\section*{Which way does the fringe move?}

A grating mask of period $p=200$ nm is lit at normal incidence with vacuum wavelength $\lambda=365$ nm. The recording plane lies at depth $z=30$ nm, under a water film of index $n=1.35$. I change one condition at a time and ask what happens to the fringe of period $p$:
\begin{enumerate}
\item the film thickens to 33 nm;
\item the period shrinks to 190 nm;
\item the water is replaced by an evacuated gap, $n=1$;
\item the wavelength rises to 405 nm, with $n$ held at 1.35.
\end{enumerate}

\subsection*{The result I use}

My premises are a scalar field, a recording medium matched in index to the film so that nothing is reflected, and an exit field made of the orders $0$ and $\pm1$ with real, positive amplitudes $a_0$ and $a_1=a_{-1}$. These amplitudes stay fixed under every change. With time factor $e^{-i\omega t}$, I write
\begin{equation}
G=\frac{2\pi}{p},\qquad k=\frac{2\pi n}{\lambda},\qquad \kappa=\sqrt{G^2-k^2}.
\end{equation}
For $p<\lambda/n$ the first orders are evanescent, and the Helmholtz equation gives
\begin{equation}
U(x,z)=a_0e^{ikz}+2a_1e^{-\kappa z}\cos Gx .
\end{equation}
The zero order gains the phase $kz$, while the first orders gain none. Squaring the modulus, I find
\begin{equation}
|U|^2=a_0^2+4a_0a_1e^{-\kappa z}\cos(kz)\cos Gx+4a_1^2e^{-2\kappa z}\cos^2Gx .
\end{equation}
The last term contributes a constant and a fringe of period $p/2$. The coefficient of $\cos Gx$, divided by its value at the mask, is therefore
\begin{equation}
F=e^{-\kappa z}\cos kz .
\end{equation}
The order amplitude falls as $e^{-\kappa z}$, but the fringe carries the further factor $\cos kz$. In the starting case $\kappa=0.0211$ nm$^{-1}$ and $kz=0.697$ rad. The order keeps a fraction 0.530 of its amplitude, and the fringe keeps $F=0.407$.

\subsection*{Prediction by reasoning}

\textbf{Thicker film.} While $kz<\pi/2$, both factors of $F$ fall with $z$, so the fringe must weaken. The slope is
\begin{equation}
\frac{\partial\ln F}{\partial z}=-\kappa-k\tan kz .
\end{equation}
Its magnitude is 0.0406 nm$^{-1}$, against 0.0211 nm$^{-1}$ for the order alone. Multiplying the slope by the added thickness and exponentiating, I expect $F$ to be multiplied by 0.885.

\textbf{Shorter period.} The phase $kz$ does not contain $p$. The decay constant $\kappa$ grows as $p$ shrinks, so the fringe weakens. From
\begin{equation}
\frac{\partial\ln F}{\partial p}=\frac{zG^2}{\kappa p}
\end{equation}
I expect a factor of 0.932.

\textbf{Evacuated gap.} Here two effects compete. A lower index makes the order decay faster, but it also reduces the phase $kz$ and so raises the cosine. The balance is
\begin{equation}
\frac{\partial\ln F}{\partial k}=z\left(\frac{k}{\kappa}-\tan kz\right).
\end{equation}
I set $\sin\theta=k/G=np/\lambda$ with $0<\theta<\pi/2$, which makes $k/\kappa=\tan\theta$. The slope is then positive when $kz<\theta$. Since $\theta>\sin\theta=k/G$, it is sufficient that
\begin{equation}
z<\frac1G=\frac{p}{2\pi}.
\end{equation}
This bound is 31.8 nm, and the film is thinner. The slope is thus positive all the way from the water value of $k$ down to the vacuum value, and removing the water weakens the fringe. For the size I take the slope at the mean of the two $k$ values, which gives a factor of 0.974.

\textbf{Longer wavelength.} At fixed $p$ and $z$, $F$ depends on $n$ and $\lambda$ through $n/\lambda$ alone. A longer wavelength therefore acts like a lower index, and the fringe weakens again. The slope at the mean $k$ predicts a factor of 0.986.

\subsection*{Calculation}

I now put each changed condition into $F=e^{-\kappa z}\cos kz$ and divide by the starting value. The order and cosine columns give the ratios of the two factors separately.

\begin{center}
\begin{tabular}{lcccc}
Change & Order & Cosine & Fringe & Predicted \\
\hline
Film 33 nm & 0.939 & 0.939 & 0.882 & 0.885 \\
Period 190 nm & 0.931 & 1 & 0.931 & 0.932 \\
Evacuated gap & 0.857 & 1.13 & 0.972 & 0.974 \\
Wavelength 405 nm & 0.934 & 1.06 & 0.986 & 0.986 \\
\end{tabular}
\end{center}

All four signs are as predicted, and each predicted factor agrees with the calculated one to within one per cent. In the first row the two losses multiply. In the last two rows the cosine gives back part of what the order loses, so the fringe changes less than the order does.

\subsection*{Where the index response turns round}

The condition $kz=\theta$ fixes the depth at which a small change of index leaves the fringe unchanged to first order:
\begin{equation}
z_*=\frac{\lambda}{2\pi n}\arcsin\frac{np}{\lambda}.
\end{equation}
For the starting period, wavelength and index, $z_*=35.8$ nm. Between $z_*$ and the depth where $kz=\pi/2$, which is 67.6 nm, a small rise in index weakens the fringe even though the evanescent order itself becomes stronger.

Does a higher index strengthen or weaken the fringe at a given depth? The plot shows $F$ against $n$ at three fixed depths, each curve divided by its value at $n=1.35$, with $p=200$ nm and $\lambda=365$ nm held fixed. The curve for 30 nm rises and the one for 45 nm falls, while the curve for $z_*$ is level at the index of water.

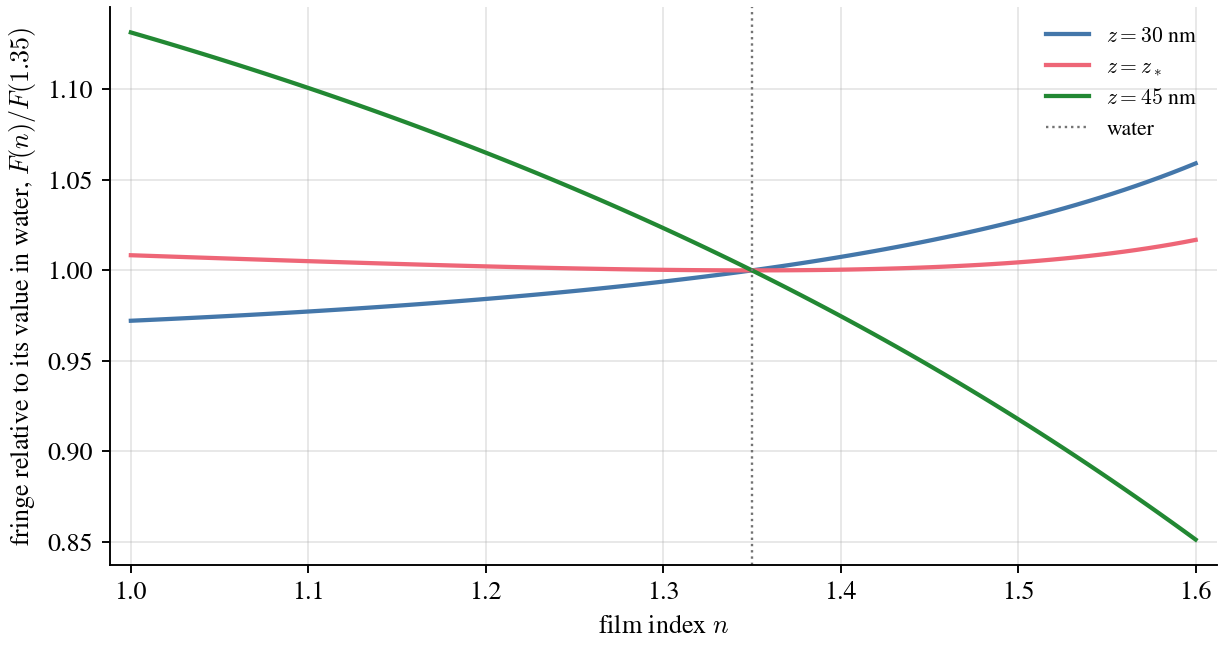

